Many people expect a cheap calculation to be one that avoids expensive steps. Here two routes lead to the same last stage, and the cheaper one has the costliest single steps on the way.

The task is to find how an electron wave crosses a square of 64 × 64 grid points joined to a wire on its left and another on its right. Each point carries one unknown, tied at first only to its nearest neighbours. To solve the equations, you remove the unknowns one at a time. Each removal ties together all the points that the removed one was tied to, and if there are *d* of those, it takes *d*² multiplications. The answer doesn't depend on the order of removal, but the number of ties does.

One order sweeps across the square column by column. The other, nested dissection, cuts the square into ever smaller patches, clears the patches first and leaves the longest cuts until late. Both save the two edge columns, where the wires attach, for the end. That last stage costs the same either way, so the lower plot stops before it.

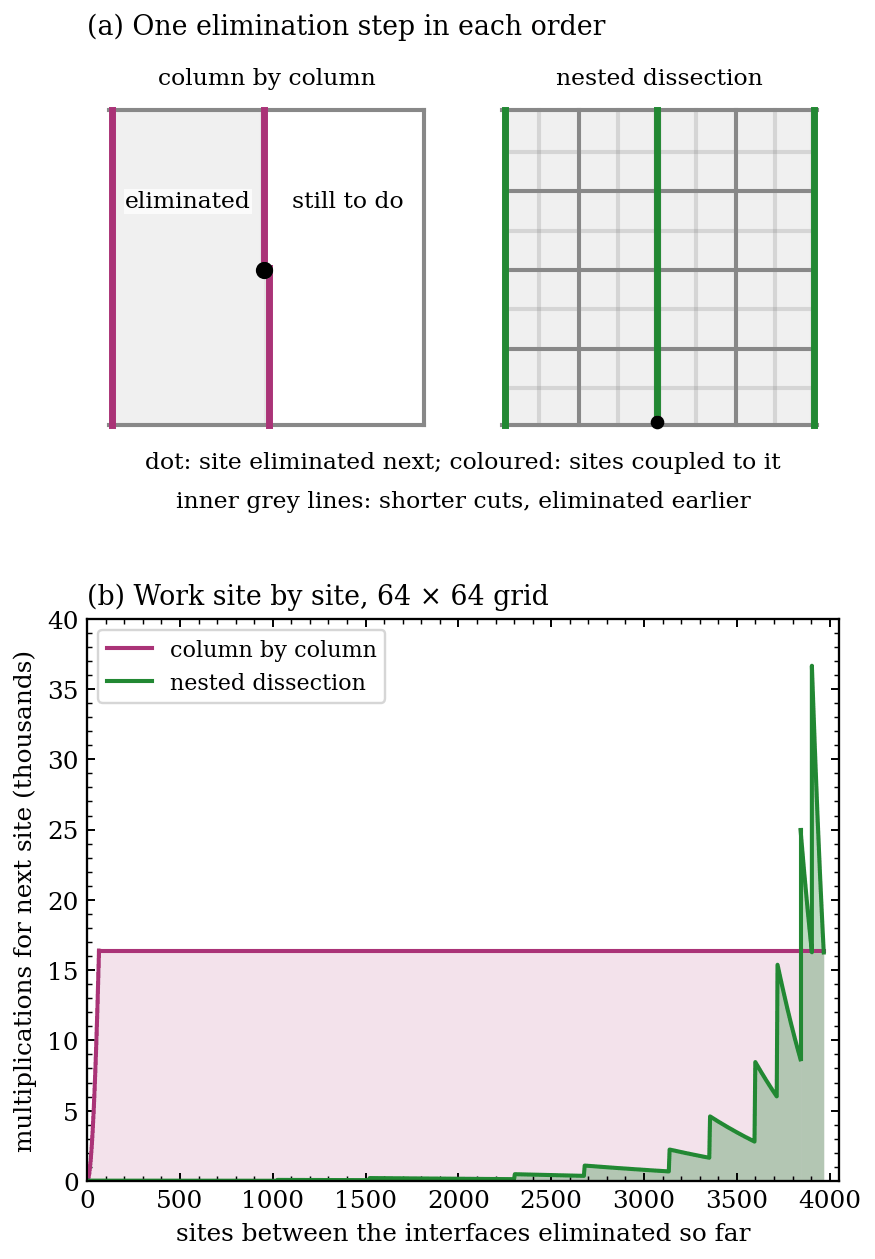

In the upper drawings, the coloured lines show what the black dot is tied to. On the left they add up to two full columns, on the right to three. The right-hand removal should therefore cost about (3/2)² = 2.25 times as much. Compare the tip of the tallest green spike with the flat magenta line below: the ratio holds. The spike then falls back to the magenta level, because the middle column is used up and only the two edges remain.

So how much does dissection overspend? Draw a box around everything green above the magenta line, as wide as the last two spikes together and reaching up to the highest tip. Its area is about 2.5 million multiplications, and the spikes fill only part of it.

Now look at the first 2000 removals. The sweep spends about 16,000 multiplications on nearly every one, while the green curve hardly leaves the axis. That stretch alone saves more than 30 million, at least twelve times the overspend.

The saving comes from keeping the ties local. A point inside a small patch can be tied only to points in that patch and along its border. In the sweep, each column hands its ties to the left edge on to the next column as it is removed. After the first column, every point is therefore tied to the entire left edge by the time its turn comes, and its removal pays for that connection.

Some of the sweep's bill can be avoided: a version that doesn't carry the left edge along needs about 17 million multiplications for the whole job, edges included, instead of 68 million. Dissection needs 11 million. It still wins at this size, with its costliest steps saved for the few points that need them.